\section*{Reciprocal loading law for fluorine atoms in a nickel-lined chamber}

Load more tungsten into a chamber fed with fluorine atoms, and each piece etches more slowly, because all the pieces draw on one supply. This guide derives how the etch rate $r$ depends on the exposed tungsten area $A$, and what a plot of $1/r$ against $A$ reveals about the atom losses. At each ``Pause and predict'', cover the lines below it and write down your own answer first.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The chamber has volume $V$. The number density $n$ of free fluorine atoms is the same everywhere in it, up to the surfaces. The gas temperature is $T$ and the atoms have mass $m$.
\item A source supplies $G$ atoms per unit time, whatever the tungsten area.
\item The pump removes a gas volume $S$ per unit time, and hence $Sn$ atoms per unit time.
\item An atom that strikes nickel is lost with probability $\gamma_N$, and one that strikes tungsten with probability $\gamma_W$. ``Lost'' means that it does not come back as a free atom, whether it ends in an etch product or in a recombined molecule. Both probabilities are small compared with 1.
\item The nickel area $A_N$ is fixed. Tungsten pieces sit on a holder whose bare surface has loss probability zero, so that adding tungsten covers no nickel.
\item No atoms are lost in the gas volume, and none are released from products.
\item The etch rate, as depth per unit time, is $r=kn$. The factor $k$ and the quantities $V$, $T$, $S$, $G$, $\gamma_N$ and $\gamma_W$ are the same at every loading.
\end{enumerate}

\subsection*{Step 1: how many atoms strike a surface?}

Let $u$ be the velocity component towards a surface. For a Maxwell distribution, with $b=m/(2k_BT)$, its probability density is
\begin{equation}
f(u)=\sqrt{\frac{b}{\pi}}\;e^{-bu^2}.
\end{equation}
In a short time $dt$, atoms with component $u>0$ reach the surface from a layer of thickness $u\,dt$. The number striking unit area in unit time is therefore
\begin{equation}
\Phi=n\int_0^\infty u f(u)\,du=\frac{n}{2\sqrt{\pi b}}.
\end{equation}
The mean speed comes from the distribution of speeds $w$, which carries the weight $4\pi w^2$ of a spherical shell:
\begin{equation}
\bar v=\int_0^\infty w\;4\pi w^2\left(\frac{b}{\pi}\right)^{3/2}e^{-bw^2}\,dw
=\frac{2}{\sqrt{\pi b}}=\sqrt{\frac{8k_BT}{\pi m}}.
\end{equation}

\textbf{Pause and predict.} Express $\Phi$ through $n$ and $\bar v$. Which numerical factor appears?

Dividing the two results gives $\Phi/(n\bar v)=1/4$, so
\begin{equation}
\Phi=\frac{n\bar v}{4}.
\label{eq:flux}
\end{equation}

\subsection*{Step 2: where does the small loss probability enter?}

Equation \eqref{eq:flux} assumes that as many atoms leave the surface as arrive. A surface with loss probability $\gamma$ sends back fewer. To find the consequence, let the arriving atoms have density $n_{\rm in}$ and a half-Maxwell distribution at temperature $T$. Let the survivors leave with the mirror-image distribution. Their density is then $(1-\gamma)n_{\rm in}$, and the total density at the surface is
\begin{equation}
n=n_{\rm in}+(1-\gamma)n_{\rm in}=(2-\gamma)\,n_{\rm in}.
\end{equation}
Without loss, $n_{\rm in}=n/2$ and the arriving flux is $n\bar v/4$. The arriving flux is therefore $n_{\rm in}\bar v/2$ in general.

\textbf{Pause and predict.} Is the loss per unit area larger or smaller than $\gamma n\bar v/4$, when $n$ is the total density at the surface?

The loss per unit area and time is $\gamma$ times the arriving flux:
\begin{equation}
J=\gamma\,\frac{n_{\rm in}\bar v}{2}
=\frac{\gamma}{1-\gamma/2}\;\frac{n\bar v}{4}.
\label{eq:half}
\end{equation}
It is larger, by the factor $1/(1-\gamma/2)$. To first order in $\gamma$ this becomes
\begin{equation}
J=\gamma\,\frac{n\bar v}{4},
\label{eq:loss}
\end{equation}
which is the form used from here on.

\subsection*{Step 3: the atom balance}

The number of free atoms in the chamber is $Vn$. It grows through the source and shrinks through the pump, the nickel and the tungsten. With equation \eqref{eq:loss} for each surface,
\begin{equation}
V\frac{dn}{dt}=G-K(A)\,n,
\qquad
K(A)=S+\frac{\bar v}{4}\left(\gamma_N A_N+\gamma_W A\right).
\label{eq:balance}
\end{equation}
Each term of $K$ is a volume per unit time. A surface of area $A$ thus acts like a pump of speed $\gamma_W\bar vA/4$, and the speeds add because all the losses draw on the same density.

\textbf{Pause and predict.} What density does the chamber settle to, and how quickly?

For constant $G$ and $K$, the solution that starts from $n(0)=n_0$ is
\begin{equation}
n(t)=\frac{G}{K}+\left(n_0-\frac{G}{K}\right)e^{-Kt/V}.
\label{eq:transient}
\end{equation}
Differentiation confirms it: $V\,dn/dt=-K(n_0-G/K)e^{-Kt/V}=G-Kn$. The exponential dies away with time constant $V/K$, which leaves the steady density
\begin{equation}
n=\frac{G}{S+\dfrac{\bar v}{4}\left(\gamma_N A_N+\gamma_W A\right)}.
\label{eq:steady}
\end{equation}

\subsection*{Step 4: turn the rate upside down}

The steady etch rate is $r=kn$, with $A$ in the denominator of $n$.

\textbf{Pause and predict.} Which plot of $r$ and $A$ gives a straight line?

Taking the reciprocal moves $A$ into the numerator:
\begin{equation}
\frac1r=\underbrace{\frac{1}{kG}\left(S+\frac{\bar v}{4}\gamma_NA_N\right)}_{\text{intercept}}
+\underbrace{\frac{\bar v\gamma_W}{4kG}}_{\text{slope}}\;A .
\label{eq:line}
\end{equation}
The inverse rate is linear in the tungsten area. The intercept belongs to the limit of vanishing tungsten area, so it is found by extending the line to $A=0$.

Slope and intercept both contain the unknown product $kG$, which cancels in their ratio. Write $K_0=K(0)$ for the sum of all losses other than tungsten. Then
\begin{equation}
q\equiv\frac{\text{slope}}{\text{intercept}}
=\frac{\bar v\gamma_W/4}{S+\bar v\gamma_NA_N/4}
=\frac{\bar v\gamma_W}{4K_0}.
\label{eq:q}
\end{equation}

\textbf{Pause and predict.} What is the unit of $q$? Can $q$ by itself be a ratio of two losses?

The unit of $q$ is one over area. It is the tungsten loss \emph{per unit tungsten area}, divided by all other losses. The ratio of the losses themselves at area $A$ is the pure number
\begin{equation}
\frac{\text{tungsten loss}}{\text{all other losses}}
=\frac{\bar v\gamma_WA/4}{K_0}=qA .
\end{equation}
The area $A_*=1/q$ makes the two equal. With $r_0$ for the rate extrapolated to $A=0$, equation \eqref{eq:line} takes the compact form
\begin{equation}
r=\frac{r_0}{1+qA}=\frac{r_0}{1+A/A_*},
\label{eq:compact}
\end{equation}
so the rate at $A=A_*$ is half of $r_0$. The share of all supplied atoms that is lost on tungsten is $qA/(1+qA)$.

\subsection*{Step 5: two loadings give the ratio}

Let rates $r_1$ and $r_2$ be measured at areas $A_1$ and $A_2$. By equation \eqref{eq:compact}, $r_1(1+qA_1)=r_2(1+qA_2)$. Collecting the terms in $q$ gives
\begin{equation}
q=\frac{r_1-r_2}{r_2A_2-r_1A_1}.
\label{eq:two}
\end{equation}

\textbf{Pause and predict.} For $A_2>A_1$ and $\gamma_W>0$, what sign must the denominator have?

The numerator is positive, since the rate falls with loading. The product $rA=r_0A/(1+qA)$ rises with $A$, because its derivative is $r_0/(1+qA)^2$. The denominator is therefore positive too. More tungsten lowers the rate on each piece but raises the total volume removed per unit time.

\subsection*{Step 6: what if the pieces cover nickel?}

Suppose now that the pieces lie flat on the liner, so that each unit of tungsten area hides one unit of nickel. With a total liner area $A_T$, the exposed nickel is $A_N=A_T-A$.

\textbf{Pause and predict.} Does the line stay straight? What replaces $\gamma_W$ in the slope?

Substitution into $K(A)$ gives
\begin{equation}
K(A)=S+\frac{\bar v}{4}\gamma_NA_T+\frac{\bar v}{4}\left(\gamma_W-\gamma_N\right)A .
\end{equation}
The line stays straight, but its slope now measures the difference $\gamma_W-\gamma_N$:
\begin{equation}
\frac{\text{slope}}{\text{intercept}}
=\frac{\bar v(\gamma_W-\gamma_N)/4}{S+\bar v\gamma_NA_T/4}.
\end{equation}
If the two probabilities are equal, the etch rate does not depend on loading at all, although tungsten consumes atoms. The ratio in equation \eqref{eq:q} thus rests on the premise that the nickel area is fixed. The rest of the guide returns to that premise.

\subsection*{Step 7: from a ratio to loss probabilities}

Multiply $\gamma_W$ and $K_0$ by the same factor, and $q$ does not change. The loading plot therefore leaves the absolute size of both open, and one further measurement has to fix $K_0$.

\textbf{Pause and predict.} Which feature of equation \eqref{eq:transient} contains $K_0$ but neither $k$ nor $G$?

Remove the tungsten and switch the source off at $t=0$, with all other conditions unchanged. Setting $G=0$ and $K=K_0$ gives
\begin{equation}
n(t)=n_0\,e^{-t/\tau_0},\qquad \tau_0=\frac{V}{K_0}.
\end{equation}
Any signal proportional to $n$ yields $\tau_0$. Then $K_0=V/\tau_0$, and the definitions of $q$ and $K_0$ can be solved for the two probabilities:
\begin{equation}
\gamma_W=\frac{4qV}{\bar v\,\tau_0},
\qquad
\gamma_N=\frac{4}{\bar vA_N}\left(\frac{V}{\tau_0}-S\right).
\label{eq:gammas}
\end{equation}

\subsection*{Numerical illustration}

Take a model chamber lined with nickel, in which fluorine atoms etch tungsten. All its dimensions and readings are invented for practice, so the probabilities found below belong to this model. The gas is at 350 K and the atomic mass is 18.998 amu. The chamber has a volume of 0.04 m$^3$, a nickel area of 0.8 m$^2$ and a pumping speed of 0.1 m$^3$/s. With the holder empty and the source switched off, the atom signal decays with a time constant of 0.16 s. The steady etch rates are:

\begin{center}
\begin{tabular}{lcc}
\hline
Loading & Tungsten area (cm$^2$) & Etch rate (nm/s)\\
\hline
1 & 100 & 0.70\\
2 & 400 & 0.48\\
3 & 200 & 0.61\\
\hline
\end{tabular}
\end{center}

\textbf{The ratio.} Loadings 1 and 2 in equation \eqref{eq:two} give $A_*=1/q$ as 555 cm$^2$. The rate extrapolated to zero area is $r_0=r_1(1+qA_1)$, or 0.826 nm/s.

\textbf{Pause and predict.} Use these two values to predict the rate at loading 3 before reading on.

Equation \eqref{eq:compact} predicts 0.607 nm/s. This differs from the third reading by 0.45 percent of that reading, so the three loadings agree with one straight line to within that margin.

Does the third loading fall on the straight line set by the first two? The plot shows $1/r$ against $A$ for the model chamber, with the gas temperature held at 350 K, the nickel area at 0.8 m$^2$ and the pumping speed at 0.1 m$^3$/s. The third point lies close to the line, which starts from the intercept $1/r_0$ of 1.21 s/nm at $A=0$ and reaches twice that value at $A_*$, beyond the largest measured loading.

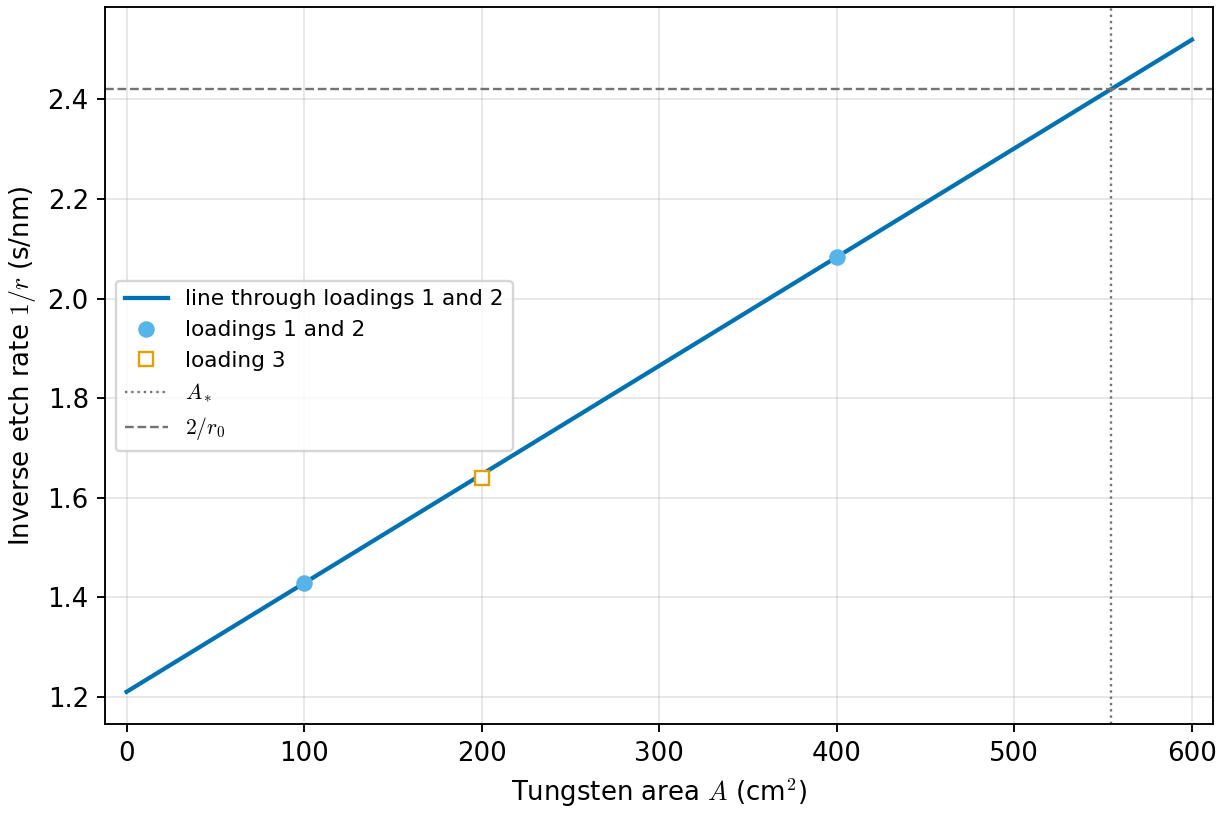

\textbf{The probabilities.} The mean speed is 625 m/s. The decay gives $K_0=V/\tau_0$ as 0.250 m$^3$/s. Equation \eqref{eq:gammas} then yields a loss probability of 0.0289 on tungsten and 0.00120 on nickel.

\textbf{Was the loss small enough?} Equation \eqref{eq:half} shows that the first-order value $g$ found for tungsten stands for $\gamma_W/(1-\gamma_W/2)$. Solving for the probability gives $\gamma_W=g/(1+g/2)$, which is 0.0285. The first-order form has shifted the result by 1.4 percent.

\textbf{Where do the atoms go?} At loading 2 the total loss is $K=K_0(1+qA_2)$, or 0.430 m$^3$/s. Dividing each term of equation \eqref{eq:balance} by this total shows that the pump takes 23.2 percent of the supplied atoms, the nickel 34.9 percent and the tungsten 41.9 percent. Tungsten has the largest share at this loading, yet it is still below one half, because $A_2$ is smaller than $A_*$.